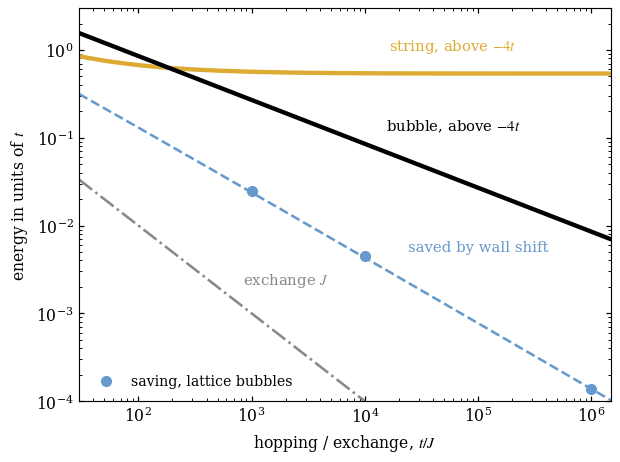

**Examiner:** One hole moves, with hopping $t$, through a square-lattice antiferromagnet with exchange $J$. We take its spins as simply alternating up and down, without quantum fluctuations. What competes here?

**Student:** Two estimated states. In the bubble, the hole sits in a hard-walled disc of parallel spins; in the string state, it drags displaced spins behind it, with closed loops ignored. Both energies are measured from $-4t$, the band bottom among parallel spins. Between these two, the bubble wins to the right of the point where black passes below yellow.

**Examiner:** The hole can actually step slightly past the disc's edge, which moves the hard wall out by 0.6 lattice constants. Does that matter for the winner?

**Student:** Near the crossing, yes. Directly below it, the dashed line reads about $0.08t$, against $0.6t$ for the bubble. Lowering black by that much moves the crossing left. At $t/J=10^4$, the saving is only $0.0045t$, while yellow lies about $0.45t$ above black. The winner is safe.

**Examiner:** We also dropped hopping terms that change the energy by order $J$. At large $t/J$, does the wall shift become as small as those?

**Student:** Yes. Blue falls faster than black, so it must sink to the scale of $J$.

**Examiner:** Compare blue with grey, first at $t/J=100$, then at $10^4$.

**Student:** At 100, $0.13t$ against $0.01t$: a factor of 13. At $10^4$, $0.0045t$ against $0.0001t$: 45. They move apart! I was wrong: the saving shrinks beside the bubble's cost, but grows when counted in units of $J$.

**Examiner:** Why does it lie between them?

**Student:** The bubble's radius $R$ grows as $(t/J)^{1/4}$ and its cost falls as $t(J/t)^{1/2}$. A fixed wall shift saves a fraction proportional to $1/R$, hence $t(J/t)^{3/4}$.

**Examiner:** Keep the hard wall and the alternating spins. At $t/J=10^4$, what gives this model bubble's cost to within 10%?

**Student:** Black alone: the wall shift is about 5% of it. For 1%, I need the wall shift, but still no terms of order $J$, which is about 0.1%.